# Rejection-free kinetic Monte Carlo from the master equation

## 1. Premises and conventions

The system occupies a state $s$ of a finite set $\Omega$. From $s$ the events $i=1,\dots,M(s)$ are possible, with $M(s)\ge 1$. Event $i$ leads to the state $\sigma_i(s)\neq s$, and different events from the same state lead to different states. Event $i$ has the rate $k_i(s)>0$, which does not depend on time. The total exit rate is

$$K(s)=\sum_{i=1}^{M(s)}k_i(s)>0 .$$

The probability $P(s,t)$ of finding the system in $s$ at time $t$ obeys the master equation

$$\frac{dP(s,t)}{dt}=\sum_{s'\in\Omega}\sum_i k_i(s')\,\delta_{s,\sigma_i(s')}\,P(s',t)-K(s)P(s,t). \tag{1}$$

The underlying process is a Markov jump process. Its paths are piecewise constant and right-continuous, so at the instant of a jump the system is already in the new state. The Markov property holds at fixed times and at jump times. The transition probability $p(s',t\,|\,s)$ is the solution of (1) that starts from $P(s',0)=\delta_{s',s}$.

Random numbers $u$ and $v$ are uniform on $(0,1)$, independent of each other and of all earlier draws. The symbol $o(h)$ denotes a quantity for which $o(h)/h\to0$ as $h\to0^+$.

Inserting the initial condition into the right-hand side of (1) gives the initial slopes. For $s'=s$ there is no gain and the loss is $K(s)$. For $s'=\sigma_i(s)$ there is no loss and the gain is $k_i(s)$. Hence

$$p(s,h\,|\,s)=1-K(s)h+o(h),\qquad p(\sigma_i(s),h\,|\,s)=k_i(s)h+o(h). \tag{2}$$

## 2. The waiting time

Let the system be in $s$ at time zero. Let $T$ be the time of the first jump and $I$ its event. The argument $s$ of $k_i$ and $K$ is dropped while the state is fixed.

Divide $[0,t]$ into $n=2^m$ equal intervals. By the Markov property, the probability of finding the system in $s$ at every grid time is

$$\left[p(s,t/n\,|\,s)\right]^n=\left[1-\frac{Kt}{n}+o(1/n)\right]^n\longrightarrow e^{-Kt}\qquad(m\to\infty),$$

because $n\ln[1-Kt/n+o(1/n)]\to-Kt$.

Each grid contains the preceding one, so the corresponding events form a decreasing sequence. Their intersection is the event that the system is in $s$ at all dyadic fractions of $t$, including $t$ itself. These times are dense in $[0,t]$, and right-continuity extends the statement to every time in the interval. The limit is therefore the probability that no jump has occurred:

$$\Pr(T>t)=e^{-Kt}. \tag{3}$$

## 3. The joint density of waiting time and event

The first step is the probability that event $i$ comes first and occurs within a short time $h$. Let $K_{\max}$ be the largest exit rate in $\Omega$. By (3), a first jump occurs within $h$ with probability $1-e^{-Kh}\le K_{\max}h$. By the Markov property at the jump time, the probability that another jump follows within a further time $h$ is also at most $K_{\max}h$. Thus

$$\Pr(\text{two or more jumps within }h)\le (K_{\max}h)^2=o(h).$$

If exactly one jump occurs within $h$, the system is in $\sigma_i(s)$ at time $h$ precisely when the jump was event $i$, since the targets differ. If no jump occurs, neither statement is true. The events $\{T\le h,\,I=i\}$ and $\{\text{state }\sigma_i(s)\text{ at }h\}$ can therefore differ only when two or more jumps occur. With (2),

$$\Pr(T\le h,\,I=i)=k_ih+o(h).$$

Now let the first jump fall between $t$ and $t+h$. The system must survive in $s$ until $t$, and the Markov property restarts the process there:

$$\Pr(t<T\le t+h,\,I=i)=e^{-Kt}\left[k_ih+o(h)\right]. \tag{4}$$

Define $F_i(t)=\Pr(T\le t,\,I=i)$. Its increment over a time $h$ is at most $1-e^{-Kh}\le Kh$, so $F_i$ is continuous. By (4), its right derivative is $k_ie^{-Kt}$, which is continuous. A continuous function with a continuous right derivative is the integral of that derivative. Therefore $T$ and $I$ have the joint density

$$f_i(t)=k_i\,e^{-Kt},\qquad t\ge0. \tag{5}$$

The total exit rate $K$, not the individual rate $k_i$, stands in the exponent, because event $i$ can come first only if none of the events has occurred before. The density is normalised:

$$\sum_i\int_0^\infty k_ie^{-Kt}\,dt=\sum_i\frac{k_i}{K}=1.$$

## 4. Sampling the density

Equation (5) factorises as

$$f_i(t)=\frac{k_i}{K}\;\times\;K e^{-Kt}. \tag{6}$$

The first factor is the probability of event $i$, and the second is the density of the waiting time. Given the current state, event and waiting time are thus independent and can be drawn separately.

**Event.** Let $c_0=0$ and $c_i=\sum_{j\le i}k_j/K$. Choose the event for which

$$c_{i-1}<v\le c_i . \tag{7}$$

This interval has length $k_i/K$, which is the required probability.

**Waiting time.** Set

$$\Delta t=-\frac{\ln u}{K}. \tag{8}$$

Since $\Delta t>t$ is equivalent to $u<e^{-Kt}$, its probability is $e^{-Kt}$, in agreement with (3).

One step consists of computing the rates in the current state, drawing $i$ from (7) and $\Delta t$ from (8), advancing the clock by $\Delta t$, and moving the system to $\sigma_i(s)$. The old state is held until the advanced time. This is the Gillespie direct method.

The Bortz–Kalos–Lebowitz (BKL) selection groups events of equal rate into classes. If class $c$ contains $n_c$ events of rate $\kappa_c$, the class is drawn with probability $n_c\kappa_c/K$ and one of its members with probability $1/n_c$. The product is $\kappa_c/K$, the same event probability as in (6).

## 5. The algorithm reproduces the master equation

It remains to show that repeated steps generate the solution of (1). Let the initial state be drawn from $P_0(s)$. Let $Q_n(s,t)$ be the probability that exactly $n$ events have occurred by time $t$ and that the system is in $s$. Without any event,

$$Q_0(s,t)=P_0(s)e^{-K(s)t}.$$

Let $A_n(s,t)$ be the density in time with which the $n$th event brings the system into $s$. After this arrival the system must survive in $s$, so for $n\ge1$

$$Q_n(s,t)=\int_0^tA_n(s,t')\,e^{-K(s)(t-t')}\,dt'. \tag{9}$$

The $n$th event starts from a state $s'$ entered at some earlier time $t'$. For $n\ge2$, the density (5) gives the contribution of event $i$ as

$$\int_0^tA_{n-1}(s',t')\,k_i(s')e^{-K(s')(t-t')}dt'=k_i(s')Q_{n-1}(s',t).$$

For $n=1$ the contribution is $P_0(s')k_i(s')e^{-K(s')t}=k_i(s')Q_0(s',t)$, which has the same form. Hence for all $n\ge1$

$$A_n(s,t)=\sum_{s'}\sum_ik_i(s')\,\delta_{s,\sigma_i(s')}\,Q_{n-1}(s',t). \tag{10}$$

Insert (10) into (9) and sum over $n$. All terms are non-negative, so sum and integral may be interchanged. With $P(s,t)=\sum_{n\ge0}Q_n(s,t)$,

$$P(s,t)=P_0(s)e^{-K(s)t}+\int_0^te^{-K(s)(t-t')}\sum_{s'}\sum_ik_i(s')\,\delta_{s,\sigma_i(s')}P(s',t')\,dt'. \tag{11}$$

The terms $Q_n$ belong to mutually exclusive events, so $P\le1$. The integral in (11) is then continuous in $t$, and so is $P$. With a continuous integrand the right-hand side can be differentiated. The upper limit yields the gain term of (1), and the exponentials yield $-K(s)P(s,t)$. This is the master equation with initial condition $P_0$. As a finite linear system with constant coefficients it has a unique solution, so the algorithm samples that solution at every $t$, without a time-step error.

Summing (1) over $s$ gives zero, since each event removes from one state what it adds to another. Thus $\sum_sP(s,t)=1$ for all $t$, and infinitely many events within a finite time have probability zero.

The agreement extends to joint probabilities at several times. From (5),

$$\Pr(T>t+\tau,\,I=i\,|\,T>t)=\frac{(k_i/K)e^{-K(t+\tau)}}{e^{-Kt}}=\frac{k_i}{K}e^{-K\tau}.$$

The remaining waiting time and the next event have the same law as after a fresh start. The generated process is therefore Markovian. Its joint probability for states $s_1,s_2,\dots$ at times $t_1<t_2<\dots$ is the product of $P(s_1,t_1)$ and the transition probabilities between successive times, all fixed by (1) and $P_0$.

## 6. What the absence of rejections removes

Consider a scheme in which trials occur as a Poisson process of rate $\Lambda\ge K$ while the system is in $s$. Each trial executes event $i$ with probability $k_i/\Lambda$ and otherwise leaves the state unchanged. The $n$th trial has the time density $\Lambda^nt^{n-1}e^{-\Lambda t}/(n-1)!$. Summing over the number of the first successful trial gives

$$\sum_{n=1}^{\infty}\frac{\Lambda^nt^{n-1}e^{-\Lambda t}}{(n-1)!}\left(1-\frac K\Lambda\right)^{n-1}\frac{k_i}{\Lambda}
=k_ie^{-\Lambda t}e^{(\Lambda-K)t}=k_ie^{-Kt}.$$

This is (5) again. The trial number is geometrically distributed with success probability $K/\Lambda$, so the scheme needs $\Lambda/K$ trials per event on average. The rejection-free algorithm replaces them by one step.

## 7. Mean and variance of the clock

For a fixed current state, integration by parts gives

$$\langle\Delta t\rangle=\int_0^\infty tKe^{-Kt}dt=\frac1K,\qquad
\langle\Delta t^2\rangle=\int_0^\infty t^2Ke^{-Kt}dt=\frac2{K^2},$$

and therefore

$$\operatorname{Var}(\Delta t)=\frac2{K^2}-\frac1{K^2}=\frac1{K^2}. \tag{12}$$

The standard deviation of one increment equals its mean. Given the sequence of states $s_0,s_1,\dots,s_N$, the increments are independent, because each waiting time is independent of the event chosen with it. The elapsed time $t_N$ then has

$$\langle t_N\rangle=\sum_{j=0}^{N-1}\frac1{K(s_j)},\qquad
\operatorname{Var}(t_N)=\sum_{j=0}^{N-1}\frac1{K(s_j)^2}.$$

Replacing every increment by $1/K(s_j)$ preserves this conditional mean but sets the conditional variance to zero. The logarithm in (8) supplies the missing fluctuations.

## 8. Numerical illustration: an adatom hopping on Cu(100)

The model represents a Cu adatom on Cu(100) by a walker on a periodic square lattice with at least three sites along each edge. Four hops lead to the four neighbouring sites. The rates are taken as $k_i=\nu\exp(-E_i/k_BT)$, with an assumed prefactor $\nu$ of 10¹³ s$^{-1}$ and a temperature of 300 K. In the state considered, the surroundings lower the barrier of hop 1 to an assumed 0.45 eV, while the other three hops have an assumed barrier of 0.50 eV. The results below are those of this model.

| Hop | Direction | $E_i$ (eV) | $k_i$ (s$^{-1}$) | $k_i/K$ | $c_i$ |
|---|---|---|---|---|---|
| 1 | $+x$ | 0.45 | 2.76 × 10⁵ | 0.698 | 0.698 |
| 2 | $+y$ | 0.50 | 3.98 × 10⁴ | 0.101 | 0.798 |
| 3 | $-x$ | 0.50 | 3.98 × 10⁴ | 0.101 | 0.899 |
| 4 | $-y$ | 0.50 | 3.98 × 10⁴ | 0.101 | 1 |

The total exit rate is $K=k_1+3k_2=$ 3.95 × 10⁵ s$^{-1}$. By (12), the mean waiting time and its standard deviation are both 2.53 × 10⁻⁶ s, and the variance is 6.40 × 10⁻¹² s$^2$.

Let the two random numbers be $v=$ 0.85 and $u=$ 0.30. Since $c_2<v\le c_3$, rule (7) selects hop 3. Rule (8) gives

$\Delta t=-\ln(u)/K=$ 3.05 × 10⁻⁶ s,

which is 1.20 times the mean. The adatom moves one site in the $-x$ direction, and the clock advances by $\Delta t$.

In the BKL grouping, hop 1 forms one class and the other three hops form the second. The second class is drawn with probability $3k_2/K=$ 0.302, and each of its members then has probability $1/3$, which reproduces the table.

For comparison, let a scheme with rejections attempt each of the four hops at the rate $\nu$ and accept it with probability $\exp(-E_i/k_BT)$. Then $\Lambda=4\nu$, and the scheme needs on average $\Lambda/K=$ 1.01 × 10⁸ trials to leave this state. The rejection-free algorithm leaves it in one step, with the same joint density of waiting time and event.

The cost of rejections falls steeply as the temperature rises, but throughout the range shown it stays far above the single step of the rejection-free algorithm. The figure shows the mean number of trials $\Lambda/K$ needed to leave the state considered as a function of $T$, with the barriers fixed at 0.45 eV for hop 1 and 0.50 eV for the other three hops, and the prefactor at 10¹³ s$^{-1}$.

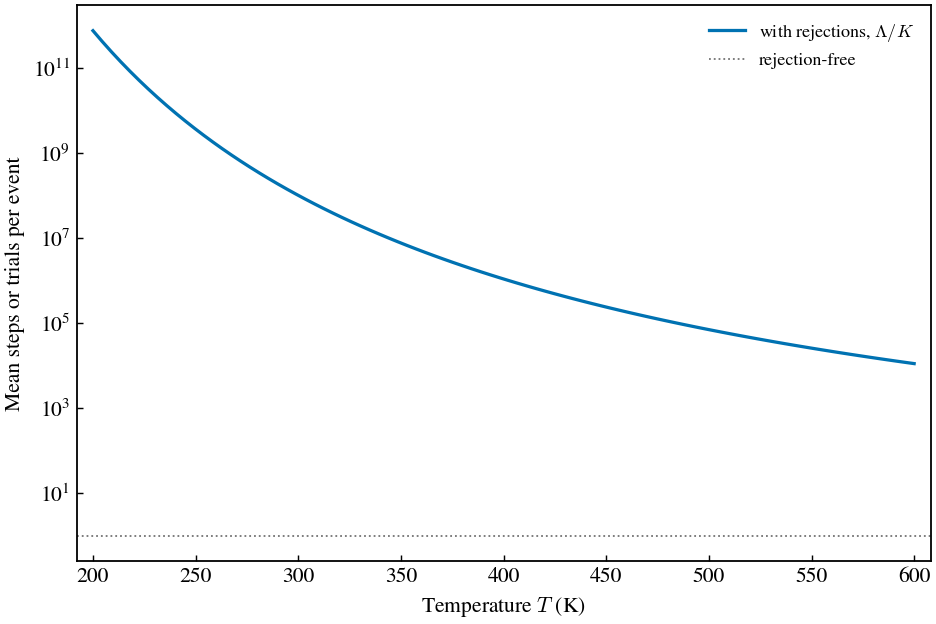

